Dear colleague,

A laser pulse that turns C$_2$H$^-$ into C$_2$H and a free electron raises the electron current to a positive probe, and the height of the jump gives the ratio of negative ions to electrons. Here is the derivation for your acetylene deposition plasma, from the premises to the densities.

## Premises and conventions

Temperatures $T_e$ and $T_-$ are in energy units, $e$ is the positive elementary charge, and the current of negative charge into the probe counts as positive. Before the pulse the electron density is $n_e$, the C$_2$H$^-$ density is $n_-$, and $\alpha=n_-/n_e$.

1. The positive ions are singly charged with density $n_+$, and C$_2$H$^-$ is the one negative ion species. The plasma outside the probe's collection region is quasi-neutral before the pulse and at the reading.
2. The collimated beam has radius $R$, area $S=\pi R^2$ and uniform intensity. It runs along the axis of a wire probe. Its attenuation by the plasma is neglected.
3. One photon of energy $h\nu$ detaches one electron, with cross section $\sigma$. The light releases electrons from no other source.
4. From the start of the pulse to the reading, detachment is the one process that changes ion densities.
5. The reading is taken after the electrons released inside the collection region have reached the wire, and after the electrons outside it have come to Boltzmann equilibrium at the unchanged temperature $T_e$.
6. While the probe is positive with respect to the surrounding plasma, it collects every electron and every negative ion that crosses inward through a coaxial cylinder of radius $r_c<R$. The pulse leaves $r_c$ unchanged. Particles arriving at this cylinder have the inward half of a Maxwellian velocity distribution.

## What the pulse does to the ions

Let $J(t)$ be the photon flux, in photons per area and time. By premises 3 and 4 the ion density $N(t)$ inside the beam obeys

$$\frac{dN}{dt}=-\sigma J(t)\,N .$$

Dividing by $N$ and integrating over the whole pulse gives

$$\ln\frac{N_{\rm end}}{n_-}=-\sigma\int J\,dt .$$

The pulse energy $E$ contains $E/(h\nu)$ photons, spread uniformly over $S$, so $\int J\,dt=E/(h\nu S)$ whatever the temporal shape. The detached fraction $f=1-N_{\rm end}/n_-$ is therefore

$$f=1-e^{-E/E_s},\qquad E_s=\frac{h\nu S}{\sigma}.$$

For small $E$ the fraction rises as $E/E_s$. It comes within $1/20$ of full detachment at $E=E_s\ln 20$.

## What happens to the electrons

Before the pulse, quasi-neutrality reads $n_+=n_e+n_-$. At the reading, $n_+$ is unchanged and the ion density in the beam is $(1-f)n_-$. Quasi-neutrality then fixes the electron density there:

$$n_e'=n_+-(1-f)n_-=n_e+f\,n_- .$$

Individual electrons may leave the beam and be replaced by others. The density is set by the ions, which have stayed.

Outside the beam the electron density is still $n_e$. Boltzmann equilibrium between the two regions requires $n_e'=n_e\,e^{e\Delta\phi/T_e}$, so the plasma potential in the beam has risen by

$$\Delta\phi=\frac{T_e}{e}\ln(1+\alpha f).$$

Let $V_b$ be the probe bias above the plasma potential before the pulse. The probe is still positive at the reading if $V_b>\Delta\phi$. Since $f\le 1$, the condition $V_b>(T_e/e)\ln(1+\alpha)$ suffices at every pulse energy.

## What the probe reads

For a Maxwellian of density $n$, mass $m$ and temperature $T$, the flux through a surface from one side is

$$n\sqrt{\frac{m}{2\pi T}}\int_0^\infty v\,e^{-mv^2/2T}\,dv=n\sqrt{\frac{T}{2\pi m}}=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8T}{\pi m}} .$$

Let $A=2\pi r_c\ell$ be the collecting area for a wire of length $\ell$, with the end face left out. The electron current before the pulse is $I_{e0}=eAn_e\bar v_e/4$. Because $r_c<R$, the collecting cylinder lies inside the beam, where the density has become $n_e+fn_-$. With $A$ and $\bar v_e$ unchanged,

$$\frac{\Delta I_e}{I_{e0}}=\frac{f n_-}{n_e}=\alpha\left(1-e^{-E/E_s}\right).$$

At saturation, $E\gg E_s$, this becomes $\Delta I_e/I_{e0}=n_-/n_e$.

Your ammeter reads the total current, to which the negative ions contribute as well. Put $u=\bar v_-/\bar v_e=\sqrt{T_-m_e/(T_em_-)}$. The total current before the pulse is

$$I_0=\frac{eA}{4}\left(n_e\bar v_e+n_-\bar v_-\right).$$

The pulse adds $fn_-$ electrons per volume and removes as many ions, so

$$\Delta I=\frac{eA}{4}\,f n_-\left(\bar v_e-\bar v_-\right).$$

The measured ratio $s=\Delta I/I_0$ follows by division:

$$s=s_\infty\left(1-e^{-E/E_s}\right),\qquad s_\infty=\frac{\alpha(1-u)}{1+\alpha u}.$$

Multiplying out gives $s_\infty=\alpha(1-u-us_\infty)$, hence

$$\alpha=\frac{s_\infty}{1-u-u\,s_\infty}.$$

For $u\to0$ this reduces to $\alpha=s_\infty$. The ion current changes the height of the plateau but not $E_s$.

## The plateau from two pulse energies

You can find the plateau without reaching it. Measure $s_1$ at energy $E_1$ and $s_2$ at $2E_1$, and write $x=e^{-E_1/E_s}$. Then

$$s_1=s_\infty(1-x),\qquad s_2=s_\infty(1-x^2).$$

The combination $2s_1-s_2$ equals $s_\infty(1-x)^2$, and $s_2-s_1$ equals $s_\infty x(1-x)$. Therefore

$$s_\infty=\frac{s_1^2}{2s_1-s_2},\qquad E_s=\frac{E_1}{\ln\left[s_1/(s_2-s_1)\right]},\qquad \sigma=\frac{h\nu S}{E_s}.$$

## Numerical illustration

Take a model acetylene plasma with C$_2$H$^-$ of mass 25.03 amu. The laser wavelength is 266 nm, and its photon energy of 4.66 eV is assumed to exceed the detachment energy. The beam radius is $R=$ 4 mm, the wire length is 10 mm, and the bias is 10 V above the plasma potential. Assumed model parameters are $T_e=$ 2 eV, $T_-=$ 0.04 eV and $r_c=$ 1 mm.

The made-up readings are $I_0=$ 2.4 mA, a jump of 0.35 mA at $E_1=$ 40 mJ, and a jump of 0.47 mA at 80.0 mJ.

**Saturation curve.** The ratios are $s_1=$ 0.146 and $s_2=$ 0.196. They give $s_\infty=$ 0.222 and $E_s=$ 37.4 mJ. With $S=$ 0.503 cm$^2$, the model cross section is $\sigma=$ 1.00 × 10⁻¹⁷ cm$^2$. The stronger pulse detaches the fraction 0.882 of the ions, and coming within $1/20$ of the plateau takes 112 mJ.

How far below the plateau do the two readings lie? The plot shows $s$ against the pulse energy $E$, with $s_\infty=$ 0.222 and $E_s=$ 37.4 mJ held fixed. The curve passes through both readings, which determine it, and even the stronger pulse leaves $s$ visibly short of $s_\infty$.

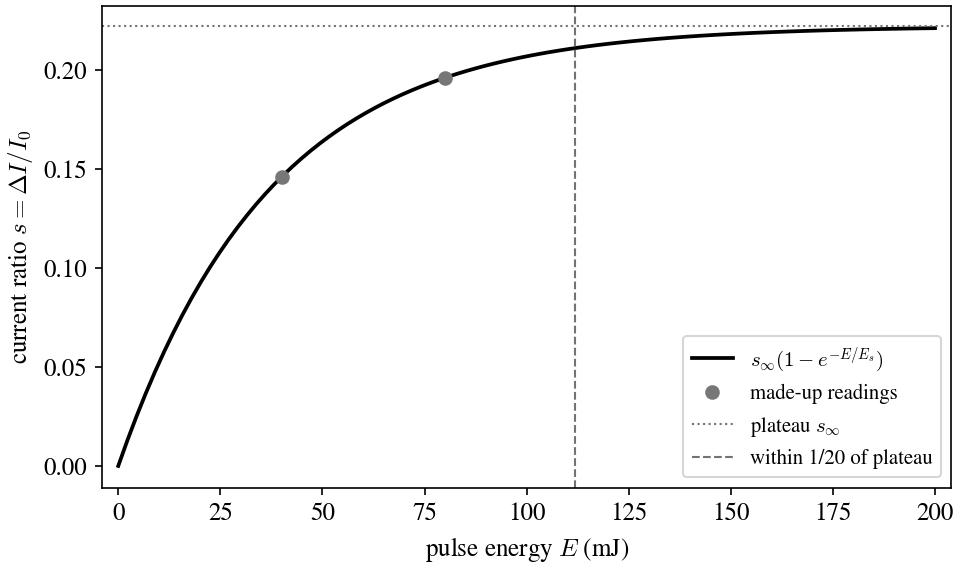

**Density ratio.** The speed ratio is $u=$ 6.62 × 10⁻⁴, which gives

$n_-/n_e=$ 0.222.

This agrees with $s_\infty$ to within one per cent, so in this model the ion current hardly matters.

**Bias.** At full detachment the plasma potential rises by 0.401 V, which is less than the bias, so the probe stays positive.

**Densities.** Solving the expression for $I_0$ gives

$$n_e=\frac{4I_0}{eA(\bar v_e+\alpha\bar v_-)} .$$

The result is $n_e=$ 1.01 × 10⁹ cm$^{-3}$ and $n_-=\alpha n_e=$ 2.24 × 10⁸ cm$^{-3}$ for the model plasma.